# Appendix A. Drift of a Margules azeotrope: a wrong derivation and its repair

The temperature drift of an azeotrope is derived twice below. The first derivation, in Section A.2, is **wrong**. It holds the Margules parameter constant in a mixture that has a heat of mixing, and for the model of Section A.1 it gives the drift the wrong sign.

## A.1 Premises and model

A binary liquid with mole fractions $x_1$ and $x_2=1-x_1$ is in equilibrium with a vapour of mole fractions $y_1$ and $y_2$ at temperature $T$ and pressure $P$. An azeotrope is a state with $y_1=x_1$ and $0<x_1<1$. The results hold under four premises.

**Premise 1.** The vapour is an ideal gas mixture, and the molar volume of the liquid is set to zero, so that the properties of the liquid do not depend on pressure. With activity coefficients $\gamma_i$ referred to the pure liquids at the same temperature, equilibrium requires

$$y_iP=x_i\gamma_iP_i^{\rm sat},\qquad i=1,2. \tag{A1}$$

**Premise 2.** At each temperature the molar excess Gibbs energy has the two-suffix Margules form $g^E=RTAx_1x_2$, where $R$ is the gas constant and $A$ is dimensionless and independent of composition. For $n=n_1+n_2$ moles of liquid, differentiation of $ng^E/RT$ with respect to the amounts $n_i$ gives

$$\ln\gamma_1=Ax_2^2,\qquad \ln\gamma_2=Ax_1^2. \tag{A2}$$

We take $A\neq0$ and $A<2$. The second derivative of the molar Gibbs energy of mixing with respect to $x_1$ is $RT[1/(x_1x_2)-2A]$. Since $x_1x_2\le 1/4$, it is positive, and the liquid is a single phase at every composition.

**Premise 3.** The pure liquids have constant molar enthalpies of vaporisation $\Delta H_i$, so the Clausius–Clapeyron equation reads $d\ln P_i^{\rm sat}/dT=\Delta H_i/RT^2$. We abbreviate

$$L=\ln\frac{P_1^{\rm sat}}{P_2^{\rm sat}},\qquad D=\Delta H_1-\Delta H_2,\qquad u=\frac1R\left(\frac1{T_0}-\frac1T\right),$$

where $T_0$ is a reference temperature and a subscript 0 marks values at $T_0$. Because $du/dT=1/RT^2$,

$$P_i^{\rm sat}=P_{i,0}^{\rm sat}\,e^{\Delta H_iu},\qquad L=L_0+Du,\qquad \frac{dL}{dT}=\frac{D}{RT^2}. \tag{A3}$$

**Premise 4.** The molar excess enthalpy, which is the enthalpy of mixing, is $h^E=wx_1x_2$ with constant $w$. A positive $w$ means that heat is absorbed on isothermal mixing.

The numbers refer to a model of the acetone–cyclohexane kind at $T_0$ = 323 K, with component 1 standing for acetone and component 2 for cyclohexane. All six parameters below are assumed round values, so the numerical results belong to the model and are not properties of the real mixture.

| Parameter | Assumed value |
|---|---|
| $P_{1,0}^{\rm sat}$ | 80 kPa |
| $P_{2,0}^{\rm sat}$ | 36 kPa |
| $\Delta H_1$ | 30 kJ/mol |
| $\Delta H_2$ | 32 kJ/mol |
| $A_0$ | 1.6 |
| $w$ | 6 kJ/mol |

They give $L_0$ = 0.799 and $D$ = −2 kJ/mol.

## A.2 The wrong attempt

*One line of this section is faulty, and the conclusion is wrong. A tilde marks the quantities that inherit the fault.*

By (A1) and (A2), and because $x_2^2-x_1^2=1-2x_1$, the relative volatility $\alpha=(y_1/x_1)/(y_2/x_2)$ obeys

$$\ln\alpha=L+A(1-2x_1). \tag{W1}$$

At an azeotrope $\alpha=1$ and $P=\gamma_1P_1^{\rm sat}$, so that

$$x_1=\frac12\left(1+\frac LA\right),\qquad P=P_1^{\rm sat}\exp(Ax_2^2). \tag{W2}$$

At $T_0$ this gives $x_1$ = 0.7495 and $P$ = 88.4 kPa.

The attempt now argues that $A$ is the constant of the model, so that temperature enters the composition through the vapour pressures alone:

$$\frac{d\tilde x_1}{dT}=\frac1{2A_0}\frac{dL}{dT}. \tag{W3}$$

Inserting (A3) gives

$$\frac{d\tilde x_1}{dT}=\frac{\Delta H_1-\Delta H_2}{2A_0RT^2}, \tag{W4}$$

and the azeotropic line becomes

$$\tilde x_1=\frac12\left(1+\frac{L_0+Du}{A_0}\right),\qquad \tilde P=P_1^{\rm sat}\exp(A_0\tilde x_2^2). \tag{W5}$$

At $T_0$ the slope (W4) is −7.21 × 10⁻⁴ K⁻¹. The wrong conclusion is that heating makes the azeotrope poorer in component 1, because pure liquid 1 has the smaller enthalpy of vaporisation.

## A.3 The symptom: an enthalpy cycle that does not close

The attempt can be checked against a relation that does not use the Margules form. For a phase with mole fractions $z_i$, chemical potentials $\mu_i$, molar enthalpy $H_m$ and molar volume $V_m$, the Gibbs–Duhem equation is

$$\sum_i z_i\,d\!\left(\frac{\mu_i}{T}\right)=-\frac{H_m}{T^2}\,dT+\frac{V_m}{T}\,dP.$$

Along the azeotropic line the two phases have equal chemical potentials and equal compositions, so the left side is the same for both. Subtracting the equation of the liquid from that of the vapour, with a volume difference $RT/P$ by Premise 1, gives

$$RT^2\,\frac{d\ln P}{dT}=\lambda, \tag{A4}$$

where $\lambda$ is the molar enthalpy of the vapour minus that of the liquid at the azeotropic composition.

Hess's law fixes $\lambda$. Separating one mole of liquid into its pure components takes the enthalpy $-h^E$, vaporising them takes $x_1\Delta H_1+x_2\Delta H_2$, and mixing the ideal gases takes none. Hence

$$\lambda=x_1\Delta H_1+x_2\Delta H_2-wx_1x_2. \tag{A5}$$

The attempt makes its own prediction for the left side of (A4). Differentiating $\ln\tilde P$ from (W5) and using (W4), we find

$$RT^2\,\frac{d\ln\tilde P}{dT}=\Delta H_1-\tilde x_2D=\tilde x_1\Delta H_1+\tilde x_2\Delta H_2. \tag{A6}$$

At $T_0$, where $\tilde x_1=x_1$, the slope (A6) implies an enthalpy of vaporisation of 30.50 kJ/mol, whereas (A5) requires 29.37 kJ/mol.

Consider the isothermal cycle that vaporises the azeotrope, separates the gases, condenses each of them and remixes the liquids. With (A6) for its first step, the enthalpy changes add up to 1.13 kJ/mol. Enthalpy is a state function, so the sum has to be zero. The surplus equals $wx_1x_2$, which identifies the missing quantity as the excess enthalpy.

## A.4 The faulty line

Lines (W1) and (W2) refer to a single temperature and are correct when $A$ and $L$ are taken at that temperature. The composition and pressure at $T_0$ therefore cannot reveal the slip. **The faulty line is (W3).** The full derivative of the composition in (W2) is

$$\frac{dx_1}{dT}=\frac1{2A}\frac{dL}{dT}-\frac{L}{2A^2}\frac{dA}{dT}, \tag{A7}$$

and (W3) omits the second term. Premise 2 makes $A$ independent of composition but says nothing about its dependence on temperature. That dependence is fixed by the Gibbs–Helmholtz equation,

$$h^E=-RT^2\left(\frac{\partial (g^E/RT)}{\partial T}\right)_{x_1}=-RT^2\,\frac{dA}{dT}\,x_1x_2.$$

Comparison with Premise 4 gives

$$\frac{dA}{dT}=-\frac{w}{RT^2},\qquad A=A_0-wu. \tag{A8}$$

Holding $A$ constant is thus the same as setting $w=0$. The attempt has replaced the given mixture by one that has the same $g^E$ at $T_0$ and no heat of mixing.

## A.5 The mended derivation

### Existence and composition

At fixed $T$, the function $\ln\alpha$ of (W1) is linear in $x_1$ and runs from $L+A$ at $x_1=0$ to $L-A$ at $x_1=1$. It has a zero inside the interval if and only if these end values have opposite signs, that is, $L^2-A^2<0$. An azeotrope therefore exists if and only if

$$|A(T)|>\left|\ln\frac{P_1^{\rm sat}(T)}{P_2^{\rm sat}(T)}\right|. \tag{A9}$$

By linearity it is unique, and its composition and pressure are

$$x_1=\frac12\left[1+\frac{L(T)}{A(T)}\right],\qquad P=P_1^{\rm sat}e^{Ax_2^2}=\sqrt{P_1^{\rm sat}P_2^{\rm sat}}\,\exp\!\left(\frac A4+\frac{L^2}{4A}\right). \tag{A10}$$

The bubble pressure of a liquid of any composition is $P_b=x_1\gamma_1P_1^{\rm sat}+x_2\gamma_2P_2^{\rm sat}$, and its isothermal slope is

$$\frac{\partial P_b}{\partial x_1}=\gamma_2P_2^{\rm sat}\,(\alpha-1)(1-2Ax_1x_2).$$

The last factor is positive for $A<2$, so the slope has the sign of $\alpha-1$. For $A>0$, $\alpha$ falls through 1 as $x_1$ rises, and the azeotrope is a pressure maximum; for $A<0$ it is a minimum. The model satisfies $0<L_0<A_0<2$ and has a pressure maximum.

### Drift

Inserting (A3) and (A8) into (A7), and using $L/A=x_1-x_2$ from (A10), we obtain

$$\boxed{\;\frac{dx_1}{dT}=\frac{\Delta H_1-\Delta H_2+w\,(x_1-x_2)}{2ART^2}\;} \tag{A11}$$

For $w=0$, that is at constant $A$, this reduces to (W4), which is thus the correct drift of a mixture without heat of mixing. For $w\neq0$ the two slopes agree at $T_0$ if and only if the azeotrope is equimolar there.

The numerator is a difference of two heats. Differentiating $nh^E$ with respect to $n_1$ and $n_2$ gives the partial molar excess enthalpies $wx_2^2$ and $wx_1^2$. The molar enthalpies needed to vaporise each component out of the solution are therefore

$$\lambda_1=\Delta H_1-wx_2^2,\qquad \lambda_2=\Delta H_2-wx_1^2.$$

Since $x_1^2-x_2^2=x_1-x_2$, equation (A11) becomes

$$\frac{dx_1}{dT}=\frac{\lambda_1-\lambda_2}{2ART^2}. \tag{A12}$$

On heating, an azeotrope with $A>0$ grows richer in the component that has the larger enthalpy of vaporisation *from the solution*. The attempt compared the pure liquids instead.

With $L=L_0+Du$ and $A=A_0-wu$, the combination $DA+wL$ is independent of temperature, and (A11) also takes the form

$$\frac{dx_1}{dT}=\frac{DA_0+wL_0}{2A^2RT^2}. \tag{A13}$$

Under Premises 1–4 the drift therefore keeps one sign along a continuous azeotropic line.

### The cycle closes

Differentiating $\ln P=\ln P_1^{\rm sat}+Ax_2^2$ with the help of (A8) and (A11) gives

$$\begin{aligned}RT^2\,\frac{d\ln P}{dT}&=\Delta H_1-wx_2^2-x_2\left[D+w(x_1-x_2)\right]\\&=x_1\Delta H_1+x_2\Delta H_2-wx_1x_2.\end{aligned}$$

This is $\lambda$ of (A5), so the mended line satisfies (A4) and the symptom has disappeared.

## A.6 Size of the error in the model

### At the reference temperature

At 323 K the term kept in the numerator of (A11) is $D$ = −2 kJ/mol, and the term omitted is $w(x_1-x_2)$ = 2.99 kJ/mol. The omitted term is larger in magnitude and opposite in sign. Accordingly $\lambda_1$ = 29.62 kJ/mol exceeds $\lambda_2$ = 28.63 kJ/mol, which reverses the order of the pure liquids.

| Quantity at $T_0$ | Wrong attempt | Mended result |
|---|---|---|
| $dx_1/dT$ in K⁻¹ | −7.21 × 10⁻⁴ | 3.58 × 10⁻⁴ |
| $d\ln P/dT$ in K⁻¹ | 0.0352 | 0.0339 |

**On heating, the model azeotrope grows richer in component 1, contrary to the conclusion of the attempt.** The error of the drift at $T_0$ is

$$\frac{d\tilde x_1}{dT}-\frac{dx_1}{dT}=-\frac{wL_0}{2A_0^2RT_0^2}, \tag{A14}$$

which amounts to −0.00108 K⁻¹, or 3.0 times the correct drift in magnitude. The pressure slope is too high by 3.8 %. The two relative errors differ because the excess enthalpy competes with a weighted mean of $\Delta H_1$ and $\Delta H_2$ in the pressure slope, but with their difference in the drift.

With the other parameters fixed, (A13) shows that the drift vanishes at $w^*=-DA_0/L_0$ = 4.01 kJ/mol. This corresponds to an equimolar enthalpy of mixing of $w^*/4$ = 1.00 kJ/mol. For $0<w<w^*$ the attempt has the right sign and overstates the magnitude of the drift. For $w>w^*$, as in the model, it has the wrong sign.

### Over a temperature interval

Comparing (W5) with (A10) at the same temperature gives

$$\tilde x_1-x_1=-\frac{wuL}{2A_0A},\qquad \ln\frac{\tilde P}{P}=\frac{wu}{4}\left(1-\frac{L^2}{A_0A}\right). \tag{A15}$$

The inequalities $0<L<A<2$ hold at both ends of the interval tabulated below. Since $L$ and $A$ are linear in $u$, they hold throughout it, so the liquid remains one phase and the azeotrope persists.

The wrong and the mended composition lines cross at $T_0$ = 323 K with slopes of opposite sign. The figure shows the azeotropic $x_1$ against $T$ for the parameters of Section A.1: the mended result (A10), with $w$ = 6 kJ/mol, rises on heating, whereas the attempt (W5), which amounts to $w=0$, falls. Between them lies the horizontal line that (A10) gives for $w=w^*$ = 4.01 kJ/mol with the other parameters unchanged.

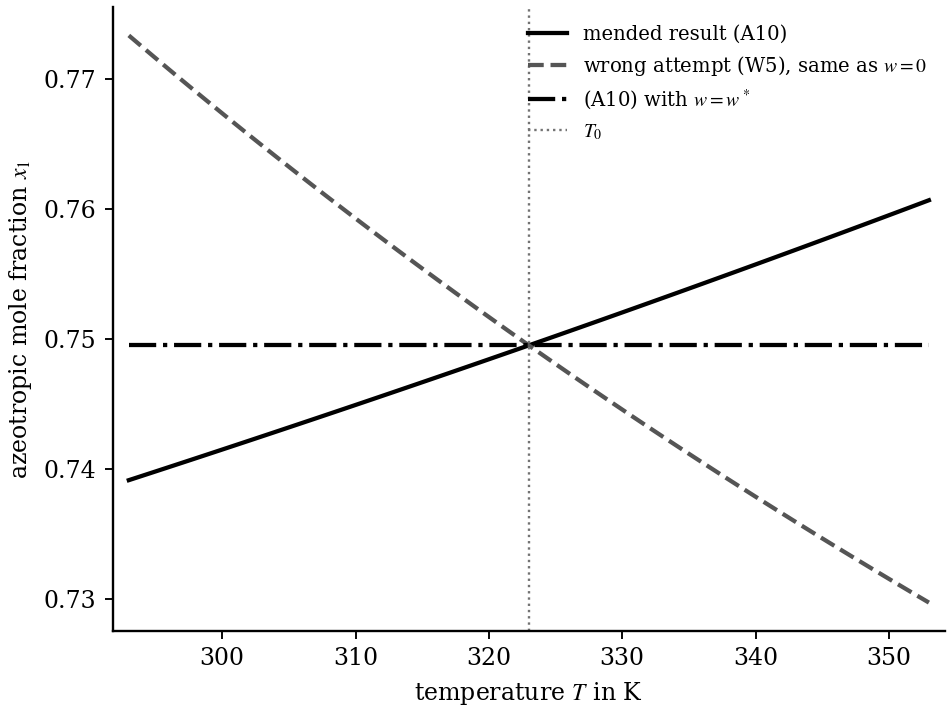

| $T$ in K | $A$ | $L$ | $x_1$ | $\tilde x_1$ (wrong) | $P$ in kPa | $\tilde P$ in kPa (wrong) |
|---|---|---|---|---|---|---|
| 293 | 1.829 | 0.875 | 0.7392 | 0.7734 | 28.9 | 27.7 |
| 308 | 1.709 | 0.835 | 0.7443 | 0.7609 | 51.9 | 50.9 |
| 323 | 1.600 | 0.799 | 0.7495 | 0.7495 | 88.4 | 88.4 |
| 338 | 1.501 | 0.765 | 0.7550 | 0.7392 | 143.7 | 146.4 |
| 353 | 1.410 | 0.735 | 0.7607 | 0.7298 | 224.1 | 232.3 |

At 293 K the attempt overestimates $x_1$ by 0.034 and underestimates the pressure by 4.1 %. At 353 K it underestimates $x_1$ by 0.031 and overestimates the pressure by 3.7 %.

Finally, inserting $\tilde x_1$ into (W1) with the correct $A(T)$ gives $\ln\alpha=wuL/A_0$. A model liquid made up to the predicted azeotropic composition at 353 K therefore has a relative volatility of 1.091 instead of 1, and it gives off a vapour richer in component 1 than itself.